# When does inertia spoil the contrast rule in piezoresponse imaging?

Two antiparallel domains in a PbTiO$_3$ film move their surfaces in antiphase under an ac voltage. An electrostatic force on the cantilever adds the same signal over both domains. Once this common part is the larger one, the phase difference of $\pi$ is gone. With surface responses $+d$ and $-d$, the condition for loss is

$$|V_{dc}-V_s|>\frac{k\,|d|}{|C'|}.$$

Here $V_s$ is the surface potential offset, $C'$ the capacitance gradient and $k$ an effective stiffness. The rule assumes that the drive frequency is far below the contact resonance. This guide finds where that assumption enters, and what the first correction is.

## The model and its conventions

- The lever is a uniform, undamped beam of length $L$, bending stiffness $EI$ and mass per length $\mu$. Its end stiffness is $k_l=3EI/L^3$.
- Position along the lever is $xL$, with $x=0$ at the clamp and $x=1$ at the tip. Primes on beam shapes are derivatives with respect to $x$. Upward deflection $w$ is positive.
- The tip follows the surface rigidly and transmits no moment: $w(1)=u$ and $w''(1)=0$. The clamp gives $w(0)=w'(0)=0$.
- The electrostatic force is spread evenly along the lever. $C'=dC/dz$ is the total gradient with respect to lever height $z$.
- The detector reads the end slope, $\theta=w'(1)$, which is $L$ times the geometric slope.
- $V_s$, $C'$ and $|d|$ are the same over both domains, and the dc bias does not switch them.

Write $U=V_{dc}-V_s$. The voltage difference that produces the force is $U+V_{ac}\cos\omega t$, and the force is $\tfrac12C'$ times its square. The part at frequency $\omega$ has amplitude

$$F=C'\,U\,V_{ac}.$$

The surface amplitude is $u=\pm d\,V_{ac}$.

**Pause and predict.** The surface signal changes sign between domains and the force signal does not. What decides whether the phases differ?

Call the two parts $A$ and $B$. The domains give $B+A$ and $B-A$, whose product is $B^2-A^2$. The signs are opposite when $|B|<|A|$ and equal when $|B|>|A|$. At $|B|=|A|$ one domain gives no signal. The task is therefore to compare two slopes.

## Where the assumption enters

For amplitudes at frequency $\omega$, the beam equation is

$$w''''=p+\lambda w,\qquad p=\frac{3F}{k_l},\qquad \lambda=\frac{\mu L^4\omega^2}{EI}.$$

The term $\lambda w$ is the inertia of the lever. Working far below resonance means setting $\lambda=0$. This is the single place where the assumption enters.

To obtain the end slope without solving for every shape, take the influence function

$$g(x)=\frac{x^3-x^2}{4}.$$

It satisfies $g''''=0$, $g(0)=g'(0)=g(1)=0$, $g''(1)=1$ and $g'''=\tfrac32$. Four integrations by parts give

$$\int_0^1 g\,w''''\,dx=\Big[g\,w'''-g'w''+g''w'-g'''w\Big]_0^1=w'(1)-\tfrac32\,w(1).$$

Inserting the beam equation yields

$$\theta=\tfrac32u+\int_0^1 g\,(p+\lambda w)\,dx. \tag{1}$$

For $\lambda=0$ the integral of $g$ is $-\tfrac1{48}$, so

$$\theta=\frac32u-\frac{p}{48}=\frac32\left(u-\frac{F}{24k_l}\right).$$

The two parts are equal in size when $|F|=24k_l|u|$. This reproduces the opening rule, with its effective stiffness identified:

$$U_0=\frac{24\,k_l|d|}{|C'|},\qquad k=24k_l.$$

For the 40 N/m cantilever, $k$ is 960 N/m. The factor 24 belongs to an evenly spread force, a supported tip and slope detection.

## Put the inertia back

**Pause and predict.** Approaching resonance enlarges the lever's response. Does this enlargement by itself move the threshold?

A factor shared by both signals cancels from their ratio. What matters is how *differently* inertia changes the two slopes. Equation (1) gives this difference to first order in $\lambda$ if the static shape is used in the term $\lambda w$.

The static shape is

$$w_0=u\,\frac{3x^2-x^3}{2}+p\,\frac{x^2(1-x)(3-2x)}{48}.$$

The first part carries the surface motion and the second carries the load with the tip at rest. Their overlaps with $g$ are

$$\int_0^1 g\,\frac{3x^2-x^3}{2}\,dx=-\frac1{105},$$

$$\int_0^1 g\,\frac{x^2(1-x)(3-2x)}{48}\,dx=-\frac1{11520}.$$

Therefore

$$\theta=u\left(\frac32-\frac{\lambda}{105}\right)-p\left(\frac1{48}+\frac{\lambda}{11520}\right)+O(\lambda^2).$$

**Pause and predict.** Look at the two brackets. Does the threshold rise or fall?

The surface signal becomes weaker while the electrostatic signal becomes stronger. Both changes lower the threshold. In relative terms the brackets change by $-2\lambda/315$ and $+\lambda/240$. Their quotient gives

$$\boxed{U_{th}=\frac{24k_l|d|}{|C'|}\left(1-\gamma\lambda+O(\lambda^2)\right),\qquad\gamma=\frac{2}{315}+\frac{1}{240}}$$

## Translate $\lambda$ into frequency

Let $\lambda=\beta^4$. The lowest resonance of the same lever with a free end satisfies $\cos\beta\cosh\beta=-1$, with root $\beta_f=$ 1.875. With the tip supported, the resonance condition is $\tan\beta=\tanh\beta$, whose lowest positive root is $\beta_c=$ 3.927. Since $\lambda\propto\omega^2$,

$$\lambda=\beta_f^4\left(\frac{f}{f_0}\right)^2=\beta_c^4\left(\frac{f}{f_c}\right)^2,$$

where $f_0$ and $f_c$ are the free and contact resonance frequencies. The fractional loss of threshold is thus 2.50 times $(f/f_c)^2$, to first order.

For the model lever, take an assumed free resonance of 300 kHz. The contact resonance then lies at 1320 kHz.

## Check the first correction against the full beam

The inertia term can be kept to all orders by replacing $g$ with a function $G$ that obeys $G''''=\lambda G$, with $G(0)=G'(0)=G(1)=0$ and $G''(1)=1$. The same integration by parts now gives

$$\theta=G'''(1)\,u+p\int_0^1G\,dx.$$

With $D=\sin\beta\cosh\beta-\cos\beta\sinh\beta$, the function is

$$\begin{aligned}G=\frac{1}{2\beta^2D}\big[&(\cosh\beta-\cos\beta)(\sinh\beta x-\sin\beta x)\\&-(\sinh\beta-\sin\beta)(\cosh\beta x-\cos\beta x)\big].\end{aligned}$$

Differentiation and integration yield

$$G'''(1)=\frac{\beta\sinh\beta\sin\beta}{D},$$

$$\int_0^1G\,dx=-\frac{\cosh\beta-\cos\beta-\sinh\beta\sin\beta}{\beta^3D}.$$

**Pause and predict.** The contact resonance is the zero of $D$. What happens to $D$ in the threshold?

It cancels. The ratio to the static threshold is

$$\frac{U_{th}}{U_0}=\left|\frac{\beta^4\sinh\beta\sin\beta}{72\,(\cosh\beta-\cos\beta-\sinh\beta\sin\beta)}\right|.$$

This answers the earlier question: the shared resonant enlargement does not move the threshold. To expand the ratio for small $\beta$, use

$$\sinh\beta\sin\beta=\beta^2-\frac{\beta^6}{90}+\cdots,$$

$$\cosh\beta-\cos\beta-\sinh\beta\sin\beta=\frac{\beta^6}{72}-\frac{\beta^{10}}{120960}+\cdots.$$

The quotient has the first correction

$$\left(-\frac{1}{90}+\frac{72}{120960}\right)\lambda=-\gamma\lambda,$$

in agreement with the boxed result.

## How large is it for this lever?

The fractional correction needs neither $d$ nor $C'$. For the 40 N/m model lever with the assumed free resonance, the threshold falls by these amounts:

| Drive frequency (kHz) | First correction (%) | Full beam (%) |
|---|---|---|
| 100 | 1.44 | 1.44 |
| 300 | 13.0 | 13.0 |
| 600 | 52.0 | 51.4 |

To turn percentages into volts, take an assumed response $|d|=$ 0.01 nm/V for the film and an assumed gradient $|C'|=$ 10⁻⁹ N/V$^2$ for the lever. The static threshold is 9.60 V. At 300 kHz the full beam gives 8.36 V.

**Pause and predict.** Suppose $|V_{dc}-V_s|$ is 9 V and the drive frequency is 300 kHz. Do the domains still differ in phase?

The static rule says yes, because the offset is below 9.60 V. The beam with inertia says no, because the offset exceeds its lower threshold. The correction changes the verdict although the drive is below the contact resonance.

## One last prediction

**Pause and predict.** The full ratio contains $\sin\beta$. What happens at $\beta=\pi$?

The surface motion then produces no end slope, and $U_{th}=0$. For this lever that occurs at 842 kHz, still below the contact resonance. Any nonzero offset gives both domains the same phase there, and at zero offset neither gives a signal. Being below the contact resonance is therefore insufficient for the static rule. Within this model the required condition is $\gamma\lambda\ll1$, or equivalently

$$f\ll\frac{f_c}{\beta_c^2\sqrt{\gamma}}.$$

The full-beam threshold falls ever further below the static one as the drive frequency rises, and reaches zero at 842 kHz, where the plot ends. It is drawn for the model lever with $k_l=$ 40 N/m, $f_0=$ 300 kHz, $|d|=$ 0.01 nm/V and $|C'|=$ 10⁻⁹ N/V$^2$; below the curve the domains differ in phase, above it they do not. The marked offset of 9 V at 300 kHz lies between the two thresholds, where the static rule gives the wrong verdict.

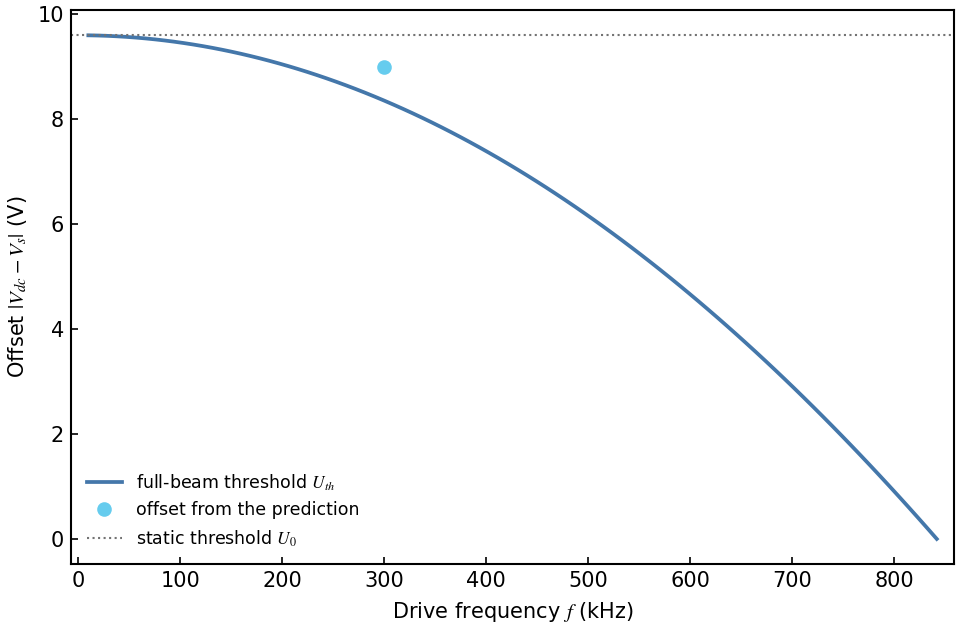

